\section*{Residual voltage and release time of a leaky electrostatic chuck}

\textbf{Lecturer.} We stack four things: an electrode, a leaky dielectric layer, a thin gap and a wafer. The wafer is taken as an equipotential body, and a contact keeps it at zero potential during clamping and after it. The electrode has the potential $u(t)$. The upper face of the dielectric is one node with the potential $v(t)$. The gap voltage, dielectric face minus wafer, is therefore $v$, and the dielectric voltage, electrode minus dielectric face, is $u-v$.

\textbf{Student.} And the leak?

\textbf{Lecturer.} Each layer is a capacitor with a resistor across it: $C_d$ and $R_d$ for the dielectric, $C_g$ and $R_g$ for the gap. All four are positive constants.

\textbf{Student.} A gap is empty. What conducts in it?

\textbf{Lecturer.} The wafer touches the dielectric at scattered points, and $R_g$ is the resistance of all these points together. In the model they cover a vanishing share of the area, so $C_g$ is the capacitance of the open gap.

\section*{Problem 1. The charge left by long clamping}

\textbf{Lecturer.} Find the equation that governs $v(t)$. Then hold the electrode at $u=V>0$ until nothing changes any more. Find the gap voltage and the free charge $Q_s$ on the dielectric face.

\subsection*{Solution}

\textbf{Student.} I balance currents at the node. What arrives through the dielectric must leave through the gap, each time as displacement current plus conduction current:
\begin{equation}
C_d\frac{d(u-v)}{dt}+\frac{u-v}{R_d}=C_g\frac{dv}{dt}+\frac{v}{R_g}.
\end{equation}

\textbf{Lecturer.} Collect the terms in $v$ on the left:
\begin{equation}
(C_d+C_g)\frac{dv}{dt}+\left(\frac1{R_d}+\frac1{R_g}\right)v=C_d\frac{du}{dt}+\frac{u}{R_d}.
\label{node}
\end{equation}
With $u=V$ and all derivatives zero, this gives the resistive divider
\begin{equation}
v_\infty=V\,\frac{R_g}{R_g+R_d}.
\label{steady}
\end{equation}

\textbf{Student.} The capacitances have dropped out. Why should I care about them in the steady state?

\textbf{Lecturer.} Conduction fixes the two voltages, and the capacitances turn these voltages into charge. The node is the upper plate of the dielectric capacitor, with charge $-C_d(u-v)$, and the lower plate of the gap capacitor, with charge $+C_gv$. Their sum is the free charge on the face:
\begin{equation}
Q_s=C_gv-C_d(u-v)=(C_d+C_g)v-C_du.
\label{charge}
\end{equation}
Put in $u=V$ and $v=v_\infty$, and use $V-v_\infty=VR_d/(R_g+R_d)$:
\begin{equation}
Q_s=V\,\frac{R_gC_g-R_dC_d}{R_g+R_d}.
\label{qs}
\end{equation}

\textbf{Student.} That difference can be negative. Can a positive electrode really leave negative charge on the face?

\textbf{Lecturer.} Check it at the first moment of clamping. Start with an uncharged face, $Q_s=0$. By \eqref{charge} the gap voltage just after switching on is $VC_d/(C_d+C_g)$, and the dielectric has the rest, $VC_g/(C_d+C_g)$. The conduction current into the face minus the one out of it is
\begin{equation}
\frac{dQ_s}{dt}=\frac{V}{C_d+C_g}\left(\frac{C_g}{R_d}-\frac{C_d}{R_g}\right)
=\frac{V\,(R_gC_g-R_dC_d)}{R_dR_g\,(C_d+C_g)} .
\end{equation}
It has the same sign as \eqref{qs}. If $R_dC_d>R_gC_g$, the gap carries charge away faster than the dielectric supplies it, and the face becomes negative.

\section*{Problem 2. The instant of grounding}

\textbf{Lecturer.} After long clamping, the electrode is switched from $V$ to zero in a time $\varepsilon$ that tends to zero. Find the gap voltage $v(0^+)$ just after the switch.

\subsection*{Solution}

\textbf{Student.} The electrode is at zero and the wafer is at zero. Why isn't the gap voltage zero as well?

\textbf{Lecturer.} The two terminals fix the sum of the layer voltages, $(u-v)+v=u=0$. The layers can still hold equal and opposite voltages, $-v$ and $v$. What decides $v$ is the charge on the face between them.

\textbf{Student.} Then that charge could escape during the switch.

\textbf{Lecturer.} It can leave the face through the resistors alone. The voltages stay finite during the switch, so the conduction currents are finite, and the charge they carry in the time $\varepsilon$ tends to zero with $\varepsilon$. Hence $Q_s$ is the same before and after. With $u=0$, equation \eqref{charge} reads $Q_s=(C_d+C_g)\,v(0^+)$, and \eqref{qs} gives
\begin{equation}
v(0^+)=V\,\frac{R_gC_g-R_dC_d}{(R_g+R_d)(C_d+C_g)} .
\label{product}
\end{equation}

\textbf{Student.} I would have argued differently. A fast step of $-V$ at the electrode is shared by the capacitors, so the gap receives $-VC_d/(C_d+C_g)$ on top of what it had.

\textbf{Lecturer.} That is the same statement. At constant $Q_s$, equation \eqref{charge} gives $(C_d+C_g)\Delta v=C_d\Delta u$ with $\Delta u=-V$. Add the change to \eqref{steady}:
\begin{equation}
v(0^+)=V\left[\frac{R_g}{R_g+R_d}-\frac{C_d}{C_d+C_g}\right].
\label{residual}
\end{equation}
Over the common denominator, the numerator is $R_g(C_d+C_g)-C_d(R_g+R_d)=R_gC_g-R_dC_d$, which returns \eqref{product}.

\textbf{Student.} So a resistive divider minus a capacitive one. When do they cancel?

\textbf{Lecturer.} When $R_dC_d=R_gC_g$. Then clamping puts no charge on the face, and grounding leaves no gap voltage. Two limits show the signs. For $R_g\to\infty$ at fixed $R_d$, charge comes up through the dielectric and cannot cross the gap, so $v(0^+)\to VC_g/(C_d+C_g)$. For $R_d\to\infty$ at fixed $R_g$, charge of the opposite sign comes from the wafer, so $v(0^+)\to-VC_d/(C_d+C_g)$.

\section*{Problem 3. The decay}

\textbf{Lecturer.} The electrode now stays at zero. Find $v(t)$ for $t>0$, with $t$ counted from the grounding.

\subsection*{Solution}

\textbf{Student.} The layers are stacked, so I would put them in series: resistance $R_d+R_g$ and capacitance $C_dC_g/(C_d+C_g)$. What speaks against it?

\textbf{Lecturer.} The place where the charge sits. It is on the face, and from there one path leads down to the grounded electrode and another up to the grounded wafer. Seen from the face, both layers connect the same node to zero potential, so they are in parallel. Equation \eqref{node} says so without any picture. Set $u=0$ and $du/dt=0$:
\begin{equation}
(C_d+C_g)\frac{dv}{dt}=-\left(\frac1{R_d}+\frac1{R_g}\right)v .
\end{equation}
The solution is
\begin{equation}
v(t)=v(0^+)\,e^{-t/\tau},\qquad
\tau=\frac{C_d+C_g}{1/R_d+1/R_g}.
\label{tau}
\end{equation}

\textbf{Student.} I know the dielectric's own relaxation time, $R_dC_d$. Can $\tau$ be longer than that?

\textbf{Lecturer.} Multiply numerator and denominator of \eqref{tau} by $R_dR_g$ and sort:
\begin{equation}
\tau=\frac{R_g\,(R_dC_d)+R_d\,(R_gC_g)}{R_d+R_g}.
\label{mean}
\end{equation}
This is a weighted mean of the two layer times, with positive weights that add up to one. If the layer times differ, $\tau$ lies between them. It exceeds $R_dC_d$ whenever $R_gC_g$ does.

\textbf{Student.} And which way does the charge leave?

\textbf{Lecturer.} The charge that passes down through the dielectric is the time integral of $v/R_d$, which is $\tau v(0^+)/R_d$. Divide by $Q_s=(C_d+C_g)v(0^+)$. The share through the dielectric is $R_g/(R_d+R_g)$, and the share through the contact points is $R_d/(R_d+R_g)$. The layer with the smaller resistance carries the larger share.

\section*{Problem 4. How long is long clamping?}

\textbf{Lecturer.} Start with an uncharged face, clamp at $V$ for a time $t_c$, and then ground the electrode. Find $v(0^+)$ for any $t_c$.

\subsection*{Solution}

\textbf{Student.} During clamping the electrode isn't grounded. Does the charging have a time constant of its own?

\textbf{Lecturer.} Look at the left side of \eqref{node}. It doesn't contain $u$, so a constant electrode potential changes the final value and leaves $\tau$ as it is. The gap voltage starts at the capacitive divider and ends at the resistive one. With the time $t'$ since the start of clamping,
\begin{equation}
v(t')=V\left[\frac{R_g}{R_g+R_d}+\left(\frac{C_d}{C_d+C_g}-\frac{R_g}{R_g+R_d}\right)e^{-t'/\tau}\right].
\end{equation}

\textbf{Student.} Then at $t'=t_c$ I subtract the step $VC_d/(C_d+C_g)$, as in Problem 2.

\textbf{Lecturer.} Yes, and the two brackets combine into
\begin{equation}
v(0^+)=V\left[\frac{R_g}{R_g+R_d}-\frac{C_d}{C_d+C_g}\right]\left(1-e^{-t_c/\tau}\right).
\label{finite}
\end{equation}
Long clamping therefore means $t_c\gg\tau$, and then \eqref{finite} becomes \eqref{residual}. A shorter clamp leaves a residual voltage of the same sign and of smaller magnitude.

\section*{Problem 5. From a safe force to a release time}

\textbf{Lecturer.} The wafer may be lifted once the electrostatic pressure on it has fallen to a limit $p_s$. The gap has the uniform width $g$ and the permittivity $\varepsilon_0$ of vacuum. Find the safe voltage $V_s$ and the time $t_r$ from grounding to release.

\subsection*{Solution}

\textbf{Student.} The residual voltage can have either sign. Does a negative one push the wafer off?

\textbf{Lecturer.} Work out the force. The field in the gap has the magnitude $E=|v|/g$, and the charge on the wafer's lower face has the areal density $\varepsilon_0E$ in magnitude. The field is $E$ on the gap side of this charge and zero inside the wafer, so the mean field acting on it is $E/2$. The pressure is
\begin{equation}
p=\frac{\varepsilon_0E^2}{2}=\frac{\varepsilon_0v^2}{2g^2}.
\label{pressure}
\end{equation}
Reversing $v$ reverses both the charge and the field, so the force keeps its direction, towards the chuck.

\textbf{Student.} Can I confirm the factor one half by an energy argument?

\textbf{Lecturer.} Take a gap capacitor of area $A$ with fixed charge $q$. Its energy is $q^2g/(2\varepsilon_0A)$. Its derivative with respect to $g$ is the force needed to widen the gap, $q^2/(2\varepsilon_0A)$. With $q=\varepsilon_0EA$, division by $A$ gives $\varepsilon_0E^2/2$ again.

\textbf{Student.} So the safe voltage follows from $p=p_s$:
\begin{equation}
V_s=g\sqrt{\frac{2p_s}{\varepsilon_0}} .
\label{safe}
\end{equation}

\textbf{Lecturer.} Now set $|v(0^+)|e^{-t_r/\tau}=V_s$ and solve for the time:
\begin{equation}
t_r=\tau\ln\frac{|v(0^+)|}{V_s}\qquad\text{for } |v(0^+)|>V_s .
\label{release}
\end{equation}

\textbf{Student.} And if the residual voltage is below $V_s$ from the start? The logarithm would give me a negative time.

\textbf{Lecturer.} Then the condition is met at the moment of grounding, and $t_r=0$. The magnitude bars are needed because $v(0^+)$ is negative for $R_dC_d>R_gC_g$.

\textbf{Student.} What does a doubled clamping voltage cost me?

\textbf{Lecturer.} By \eqref{residual} it doubles $v(0^+)$. If \eqref{release} applied before, the release time grows by $\tau\ln2$, whatever its earlier value was.

\section*{Problem 6. A hot nitride chuck under a silicon wafer}

\textbf{Lecturer.} Apply the chain to a model aluminium nitride chuck at 300 $^\circ$C under a silicon wafer. The table marks each quantity as given or assumed. The assumed ones are parameters of the model, and the resistivity is the one at the chuck temperature.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
clamping voltage $V$ & 400 V & given\\
clamping time $t_c$ & 60 s & given\\
wafer diameter & 300 mm & given\\
dielectric thickness $d$ & 1 mm & assumed\\
relative permittivity $\varepsilon_d$ & 9 & assumed\\
resistivity $\rho$ & 1 G$\Omega$\,m & assumed\\
gap width $g$ & 5 $\mu$m & assumed\\
contact resistance $R_g$ & 20 M$\Omega$ & assumed\\
pressure limit $p_s$ & 10 Pa & assumed
\end{tabular}
\end{center}

(a) Find the residual gap voltage and the release time.

(b) Repeat this at 250 $^\circ$C. Let the resistivity follow
\begin{equation}
\rho(T)=\rho\,\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_1}\right)\right],
\label{arrhenius}
\end{equation}
where $T_1$ is the absolute temperature of part (a), and the activation energy $E_a$ is assumed to be 0.7 eV. All other parameters stay fixed.

\subsection*{Solution}

\textbf{Student.} I start with the layers as plane capacitors over the wafer area $A$:
\begin{equation}
C_d=\frac{\varepsilon_d\varepsilon_0A}{d},\qquad C_g=\frac{\varepsilon_0A}{g},\qquad R_d=\frac{\rho d}{A}.
\end{equation}
That gives $C_d=$ 5.63 nF, $C_g=$ 125 nF and $R_d=$ 14.1 M$\Omega$.

\textbf{Lecturer.} Next, the two dividers. The resistive one is 0.586 and the capacitive one is 0.0431. Their difference times $V$ is the residual voltage,
\begin{equation}
v(0^+)=217\ \text{V}.
\end{equation}
It is positive, so the dielectric face has kept positive charge.

\textbf{Student.} During clamping the gap had 234 V. Has grounding done so little?

\textbf{Lecturer.} It removed the capacitive share of $V$, which is 17.2 V. In terms of pressure, \eqref{pressure} gives 9.72 kPa during clamping and 8.34 kPa just after grounding.

\textbf{Student.} Still, the dielectric relaxes in $R_dC_d=\rho\varepsilon_d\varepsilon_0$, which is 0.0797 s. Shouldn't the wafer be free after a few of those?

\textbf{Lecturer.} The gap has its own time, $R_gC_g=$ 2.50 s, and \eqref{mean} mixes the two. The result is
\begin{equation}
\tau=1.08\ \text{s}.
\end{equation}
The charge on the face has to supply both capacitors, and $C_g$ is the larger one here.

\textbf{Student.} Was the clamping long enough for \eqref{residual}?

\textbf{Lecturer.} The correction in \eqref{finite} is $e^{-t_c/\tau}$, and for the given clamping time it is below one millionth. The long-clamping formula applies.

\textbf{Student.} Then the safe voltage from \eqref{safe} is 7.51 V. The residual voltage is above it, so \eqref{release} holds and gives
\begin{equation}
t_r=3.65\ \text{s}.
\end{equation}
By the rule for doubled voltage, clamping at twice the voltage would add 0.751 s in this model.

\textbf{Lecturer.} That settles part (a). What do you expect from the cooler chuck?

\textbf{Student.} A higher $R_d$ makes the resistive divider smaller. The residual voltage should drop. Why wouldn't the wafer come off sooner?

\textbf{Lecturer.} Compute both factors in \eqref{release}. Equation \eqref{arrhenius} multiplies the resistivity, and with it $R_d$, by 3.88. The residual voltage does fall, to 89.7 V. But the larger $R_d$ also slows the drain, and $\tau$ rises to 1.92 s. The clamping is still long by the same criterion. The release time becomes
\begin{equation}
t_r=4.75\ \text{s}.
\end{equation}

\textbf{Student.} So the voltage is lower and the wait is longer.

\textbf{Lecturer.} For these parameters, yes. The residual voltage enters through its logarithm, while $\tau$ enters as a factor. In this model the rise of $\tau$ outweighs the fall of the logarithm, and the cooler chuck releases the wafer later.

Chuck temperature is varied in the plot of $t_r$ and $\tau$, for long clamping at 400 V, with the resistivity from \eqref{arrhenius} and all other parameters fixed at the values in the table. As the chuck cools, $\tau$ keeps rising, but $t_r$ passes through a maximum and then falls to zero, where $|v(0^+)|$ no longer exceeds $V_s$. On further cooling a wait returns, now with a negative residual voltage.

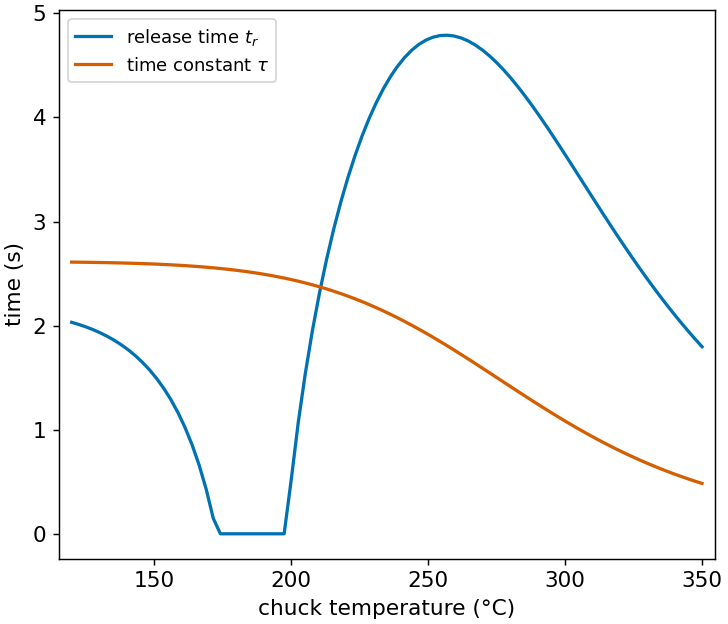

